\section*{Notes on the Franz--Keldysh tail}

\paragraph{Conventions.} The elementary charge is $e>0$. A uniform electric field of magnitude $F$ points along $-z$, so an electron at $z_e$ has the field energy $-eFz_e$ and a hole at $z_h$ has $+eFz_h$. The direct gap is $E_g$, the photon energy is $\hbar\omega<E_g$, and the missing energy is
\begin{equation}
\Delta=E_g-\hbar\omega>0 .
\end{equation}
The electron mass $m_e$ and the hole mass $m_h$ are positive, and $\mu=m_em_h/(m_e+m_h)$ is the reduced mass. The premises throughout are parabolic isotropic bands, a constant interband matrix element, zero photon wavevector, no Coulomb attraction, no broadening, and direct transitions.

\subsection*{Note 1. On ``tunnelling through the gap''}

\textbf{Problem 1.} A photon is absorbed below the gap. How long is the forbidden stretch between the valence state and the conduction state, and what does the photon change about it? Take zero in-plane momentum.

\textbf{Solution.} The field tilts both band edges:
\begin{equation}
E_v(z)=-eFz,\qquad E_c(z)=E_g-eFz .
\end{equation}
A valence state of energy $-eFz_h$ meets its band edge at the turning point $z_h$. It propagates for $z<z_h$ and decays for $z>z_h$. A conduction state of energy $E_g-eFz_e$ has its turning point at $z_e$. It propagates for $z>z_e$ and decays for $z<z_e$. Absorption raises the energy by $\hbar\omega$, hence
\begin{equation}
E_g-eFz_e=-eFz_h+\hbar\omega ,
\end{equation}
and the distance between the turning points is
\begin{equation}
b=z_e-z_h=\frac{\Delta}{eF}.
\end{equation}
With $\hbar\omega=0$ the same condition gives $E_g/(eF)$. The photon therefore shortens the forbidden stretch by the factor $\Delta/E_g$. This is the sense of ``photon-assisted'': the photon supplies part of the energy, and the field supplies the remainder $\Delta$ over the length $b$.

\subsection*{Note 2. On the appearance of the reduced mass}

\textbf{Problem 2.} Between $z_h$ and $z_e$ both wavefunctions decay, one with the mass $m_h$ and the other with $m_e$. Show that the transition exponent nevertheless contains the single mass $\mu$, and find where in the barrier the photon acts.

\textbf{Solution.} The transition amplitude is proportional to the overlap integral of the two envelope functions. At a point $z$ inside the barrier, let
\begin{equation}
\Delta_e=eF(z_e-z),\qquad \Delta_h=eF(z-z_h),\qquad \Delta_e+\Delta_h=\Delta .
\end{equation}
The WKB decay constants are $\kappa_e=\sqrt{2m_e\Delta_e}/\hbar$ and $\kappa_h=\sqrt{2m_h\Delta_h}/\hbar$. Each envelope has decayed from its own turning point to $z$, so the product carries the factor $e^{-A(z)}$ with
\begin{equation}
A(z)=\int_z^{z_e}\!\kappa_e\,dz'+\int_{z_h}^{z}\!\kappa_h\,dz'
=\frac{2\sqrt2}{3\hbar eF}\left(\sqrt{m_e}\,\Delta_e^{3/2}+\sqrt{m_h}\,\Delta_h^{3/2}\right).
\end{equation}
The leading exponent of the overlap is set by the smallest $A$. Since $dA/dz=\kappa_h-\kappa_e$, the minimum lies where the two decay constants agree. That is the vertical-transition rule continued to imaginary wavevectors. It gives $m_e\Delta_e=m_h\Delta_h$, or
\begin{equation}
\Delta_e=\frac{m_h}{m_e+m_h}\Delta,\qquad \Delta_h=\frac{m_e}{m_e+m_h}\Delta .
\end{equation}
The point is a minimum because $\kappa_h$ grows with $z$ and $\kappa_e$ falls. The lighter particle takes the larger share of the missing energy. Insertion gives
\begin{equation}
\sqrt{m_e}\,\Delta_e^{3/2}+\sqrt{m_h}\,\Delta_h^{3/2}
=\frac{\sqrt{m_em_h}\,(m_h+m_e)}{(m_e+m_h)^{3/2}}\Delta^{3/2}
=\sqrt{\mu}\,\Delta^{3/2},
\end{equation}
so that $A_{\min}=2\sqrt{2\mu}\,\Delta^{3/2}/(3\hbar eF)$. The reduced mass results from the best division of the barrier between the two particles.

\subsection*{Note 3. On the factor $4/3$ and the electro-optic energy}

\textbf{Problem 3.} Obtain the same exponent from the relative motion of the pair, and write it with one energy that contains the field.

\textbf{Solution.} Let $z=z_e-z_h$ now denote the relative coordinate. The field energies add up to $-eFz$, and for zero total momentum the pair envelope obeys
\begin{equation}
\left(-\frac{\hbar^2}{2\mu}\nabla^2-eFz\right)\varphi=(E-E_g)\varphi .
\end{equation}
With $E=\hbar\omega$ and no in-plane motion, the barrier height at $z$ is $\Delta-eFz$. A constant interband matrix element creates the pair at zero separation, so absorption samples $|\varphi(0)|^2$. The allowed region begins at $z=b$, and the wavefunction must decay from there back to $z=0$. The amplitude gives one action integral, and its square gives two:
\begin{equation}
\Phi=2\int_0^{b}\frac{\sqrt{2\mu(\Delta-eFz)}}{\hbar}\,dz
=\frac{4\sqrt{2\mu}\,\Delta^{3/2}}{3\hbar eF}=2A_{\min}.
\end{equation}
Of the factor $4/3$, the part $2/3$ comes from the integral of a square root and the part $2$ from squaring. Define the electro-optic energy and its length by
\begin{equation}
\hbar\theta=\left(\frac{e^2F^2\hbar^2}{2\mu}\right)^{1/3},\qquad
\ell=\left(\frac{\hbar^2}{2\mu eF}\right)^{1/3},\qquad \hbar\theta=eF\ell .
\end{equation}
Then $(\hbar\theta)^{3/2}=eF\hbar/\sqrt{2\mu}$, and
\begin{equation}
e^{-\Phi}=\exp\left[-\frac43\left(\frac{E_g-\hbar\omega}{\hbar\theta}\right)^{3/2}\right].
\end{equation}
This is the exponential factor of the absorption tail. The factors in front of it need the full wavefunction and the in-plane states.

\subsection*{Note 4. On the sum over in-plane motion}

\textbf{Problem 4.} Write the absorption coefficient as $\alpha=C\,S(\hbar\omega)/\omega$ with constant $C$ and
\begin{equation}
S(E)=\sum_n|\varphi_n(0)|^2\,\delta(E-E_n).
\end{equation}
Find $S$ in the field, and check its scale against the zero-field square-root edge.

\textbf{Solution.} For the motion along $z$ with energy $\varepsilon$, the solution that decays into the barrier is
\begin{equation}
\varphi_\varepsilon(z)=\frac{1}{\sqrt{\ell\,\hbar\theta}}\,
\mathrm{Ai}\!\left(-\frac{z}{\ell}-\frac{\varepsilon}{\hbar\theta}\right).
\end{equation}
The prefactor follows from $\int\mathrm{Ai}(s+p)\,\mathrm{Ai}(s+q)\,ds=\delta(p-q)$ over the whole line. It normalises the states to $\delta(\varepsilon-\varepsilon')$.

In-plane motion with wavevector $k$ costs $\varepsilon_\perp=\hbar^2k^2/(2\mu)$, which leaves $\varepsilon=-(\Delta+\varepsilon_\perp)$ for the motion along $z$. Per unit area, the in-plane states have the density $\mu/(2\pi\hbar^2)$ in $\varepsilon_\perp$. With $x=\Delta/\hbar\theta$ and $t=(\Delta+\varepsilon_\perp)/\hbar\theta$,
\begin{equation}
S=\frac{\mu}{2\pi\hbar^2\ell}\,G(x),\qquad
G(x)=\int_x^\infty\mathrm{Ai}^2(t)\,dt .
\end{equation}
The Airy equation $\mathrm{Ai}''(x)=x\,\mathrm{Ai}(x)$ gives
\begin{equation}
\frac{d}{dx}\left[\mathrm{Ai}'^2(x)-x\,\mathrm{Ai}^2(x)\right]=-\mathrm{Ai}^2(x),
\end{equation}
and the bracket vanishes for $x\to\infty$. Therefore
\begin{equation}
G(x)=\mathrm{Ai}'^2(x)-x\,\mathrm{Ai}^2(x).
\end{equation}
Above the gap $x$ is negative. For $x\to-\infty$ the oscillating forms of $\mathrm{Ai}$ and $\mathrm{Ai}'$ give $G\to\sqrt{|x|}/\pi$. Because $\ell\sqrt{\hbar\theta}=\hbar/\sqrt{2\mu}$, the field drops out:
\begin{equation}
S\to S_0(E)=\frac{1}{4\pi^2}\left(\frac{2\mu}{\hbar^2}\right)^{3/2}\sqrt{E-E_g}.
\end{equation}
This is the zero-field edge of free pairs, so the tail and the edge share one scale.

\subsection*{Note 5. On ``proportional to''}

\textbf{Problem 5.} The tail is written as proportional to $e^{-\Phi}$. Find the factor that this notation hides, and the first correction to it for large $x$.

\textbf{Solution.} For large $t$ the Airy function has the expansion
\begin{equation}
\mathrm{Ai}(t)=\frac{e^{-2t^{3/2}/3}}{2\sqrt\pi\,t^{1/4}}\left(1-\frac{5}{48\,t^{3/2}}+\dots\right).
\end{equation}
Its square enters $G$:
\begin{equation}
G(x)=\int_x^\infty\frac{e^{-4t^{3/2}/3}}{4\pi\sqrt t}\left(1-\frac{5}{24\,t^{3/2}}+\dots\right)dt .
\end{equation}
The derivative of $4t^{3/2}/3$ is $2\sqrt t$, so one integration by parts yields
\begin{equation}
\int_x^\infty\frac{e^{-4t^{3/2}/3}}{\sqrt t}\,dt
=\frac{e^{-4x^{3/2}/3}}{2x}-\frac12\int_x^\infty\frac{e^{-4t^{3/2}/3}}{t^2}\,dt .
\end{equation}
To leading order the last integral is $e^{-4x^{3/2}/3}/(2x^{5/2})$. The relative corrections are thus $-1/(2x^{3/2})$ from the parts and $-5/(24x^{3/2})$ from the Airy expansion. Together,
\begin{equation}
G(x)=\frac{e^{-4x^{3/2}/3}}{8\pi x}\left(1-\frac{17}{24\,x^{3/2}}+\dots\right).
\end{equation}
With $\hbar\theta/\ell=eF$, the leading tail is
\begin{equation}
S_{\rm tail}=\frac{\mu\,eF}{16\pi^2\hbar^2\Delta}\;e^{-\Phi}.
\end{equation}
The proportionality to $e^{-\Phi}$ is a statement about the leading exponent. The prefactor depends on both $F$ and $\Delta$.

A useful ratio compares the tail at $E_g-\Delta$ in the field with the zero-field edge at $E_g+\Delta$:
\begin{equation}
r=\frac{S(E_g-\Delta)}{S_0(E_g+\Delta)}=\frac{\pi G(x)}{\sqrt x}
\simeq\frac{e^{-\Phi}}{8x^{3/2}}=\frac{e^{-\Phi}}{6\Phi}.
\end{equation}
The matrix element cancels from this ratio.

\subsection*{Note 6. On reading the tail as a field sensor}

\textbf{Problem 6.} How fast does the tail respond to the field and to the photon energy? How can $\mu$ be extracted from a field sweep at fixed $\Delta$?

\textbf{Solution.} At fixed $\Delta$ the exponent is inversely proportional to the field:
\begin{equation}
\Phi=\frac{F_0}{F},\qquad F_0=\frac{4\sqrt{2\mu}\,\Delta^{3/2}}{3e\hbar}.
\end{equation}
Differentiating $\ln S_{\rm tail}$ gives
\begin{equation}
\frac{\partial\ln S_{\rm tail}}{\partial\ln F}=1+\Phi,\qquad
\frac{\partial\ln S_{\rm tail}}{\partial(\hbar\omega)}=\frac{1}{\Delta}\left(1+\frac32\Phi\right).
\end{equation}
In each result the first term comes from the prefactor and the second from the exponent. The second relation shows that the tail has no single decay energy: its logarithmic slope depends on $\Delta$.

Halving the field doubles $\Phi$, hence
\begin{equation}
\frac{S_{\rm tail}(F)}{S_{\rm tail}(F/2)}=2e^{\Phi(F)}.
\end{equation}
A plot of $\ln(S_{\rm tail}/F)$ against $1/F$ is a straight line of slope $-F_0$. Solving for the mass gives
\begin{equation}
\mu=\frac{9e^2\hbar^2F_0^2}{32\,\Delta^3}.
\end{equation}
Division by $F$ before plotting removes the field dependence of the prefactor. Without this division the local slope against $1/F$ would be $-(F_0+F)$, and the mass would come out too large.

\subsection*{Note 7. On which hole to use}

\textbf{Problem 7.} Two uncoupled valence bands share the same gap and the same matrix element. Their reduced masses with the electron are $\mu_H$ and $\mu_L=\rho\mu_H$, with $\rho<1$. Which pair dominates the tail?

\textbf{Solution.} At equal $\Delta$ and $F$, $\Phi_L=\sqrt\rho\,\Phi_H$. The leading tails have the ratio
\begin{equation}
\frac{S_L}{S_H}=\rho\,\exp\left[(1-\sqrt\rho)\,\Phi_H\right].
\end{equation}
The heavier pair has more in-plane states, and the lighter pair tunnels more easily. The two effects balance at
\begin{equation}
\Phi_H^*=\frac{\ln(1/\rho)}{1-\sqrt\rho}.
\end{equation}
Below this exponent the heavy pair is stronger, and above it the light pair is stronger. In terms of energy the balance lies at $\Delta^*=\hbar\theta_H\,(3\Phi_H^*/4)^{2/3}$, where $\theta_H$ is formed with $\mu_H$. The crossing thus moves away from the gap as $F^{2/3}$.

\subsection*{Note 8. On a germanium-rich layer on silicon}

\textbf{Problem 8.} A model Ge-rich GeSi layer on Si carries a uniform field of 70 kV/cm. Light arrives at 1600, 1650 and 1700 nm. Find the tail exponent, compare the leading tail with the full Airy result, and determine the effect of halving the field.

\textbf{Solution.} \emph{Inputs.} The compiled direct gap of bulk Ge is 0.8 eV (room temperature, Waroquiers 2013). An assumed shift of 0.02 eV stands for the combined effect of silicon content and strain, so the model gap is $E_g=$ 0.82 eV. The assumed masses, in units of the free-electron mass, are 0.04 for the electron, 0.2 for the heavy hole and 0.04 for the light hole. The layer has an assumed thickness of 400 nm. The two hole bands are treated as in Note 7, and the results below belong to this model.

\emph{Electro-optic energy.} The heavy-hole pair has $\mu_H=$ 0.0333 free-electron masses. This gives $\hbar\theta=$ 38.3 meV and $\ell=$ 5.47 nm.

\emph{Tail.} For the heavy-hole pair, with $r$ from Note 5:

\begin{center}
\begin{tabular}{ccccccc}
$\lambda$ (nm) & $\Delta$ (meV) & $b$ (nm) & $x$ & $\Phi$ & $10^3r$, leading & $10^3r$, full\\
\hline
1600 & 45.1 & 6.44 & 1.18 & 1.71 & 17.7 & 12.6\\
1650 & 68.6 & 9.80 & 1.79 & 3.20 & 2.12 & 1.71\\
1700 & 90.7 & 13.0 & 2.37 & 4.87 & 0.264 & 0.226
\end{tabular}
\end{center}

Without a photon the distance between the tilted band edges would be 117 nm. Each $b$ in the table is less than a tenth of the layer thickness. The leading form exceeds the full result in every row, by factors of 1.40, 1.24 and 1.17. The excess shrinks with growing $x$, in line with the negative correction of Note 5.

How close to the gap can the leading tail stand in for the full Airy result? The plot shows both forms of $r$ for the heavy-hole pair against wavelength, with the field fixed at 70 kV/cm and the gap at 0.82 eV. The curves lie close together at long wavelengths and separate towards the gap, where the leading form increasingly overstates the tail.

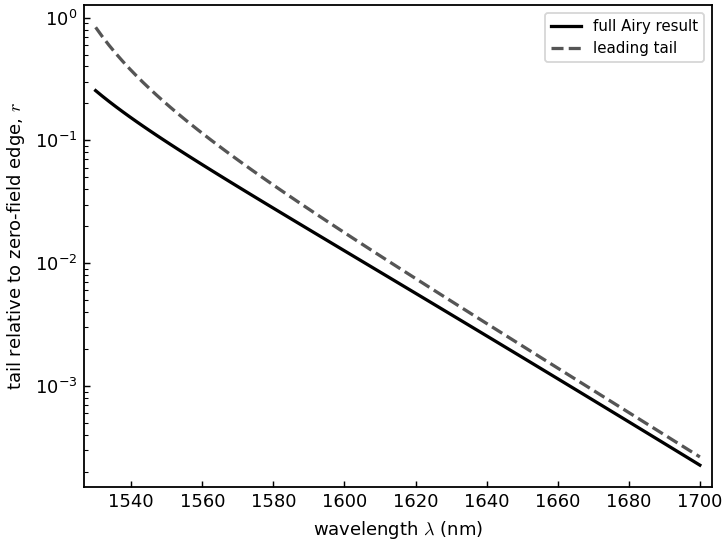

\emph{Field response.} At 1650 nm the bare exponential is $e^{-\Phi}=$ 0.0408, and $F_0=$ 224 kV/cm. The logarithmic slope of Note 6 corresponds to a factor $e$ per 11.8 meV. Between half the field and the full field, the leading tail rises by a factor of 49.1. The full function, with $\ell$ and $x$ evaluated at each field, gives 44.7. The leading form therefore overstates this modulation.

\emph{Choice of hole.} The mass ratio is $\rho=$ 0.600, and the leading tails balance at $\Phi_H^*=$ 2.27, or $\Delta^*=$ 54.5 meV. With the full function, the light-to-heavy ratio $S_L/S_H$ is 0.827 at 1600 nm and 1.18 at 1650 nm. The dominant pair changes between these two wavelengths: nearer the gap the heavy pair leads, and deeper in the tail the light pair leads.

\emph{Result.} For each pair the tail in this layer follows
\begin{equation}
\alpha\simeq\frac{C}{\omega}\,\frac{\mu\,eF}{16\pi^2\hbar^2(E_g-\hbar\omega)}
\exp\left[-\frac43\left(\frac{E_g-\hbar\omega}{\hbar\theta}\right)^{3/2}\right]
\end{equation}
to leading order in large $(E_g-\hbar\omega)/\hbar\theta$, with $\mu$ and $\theta$ taken for that pair.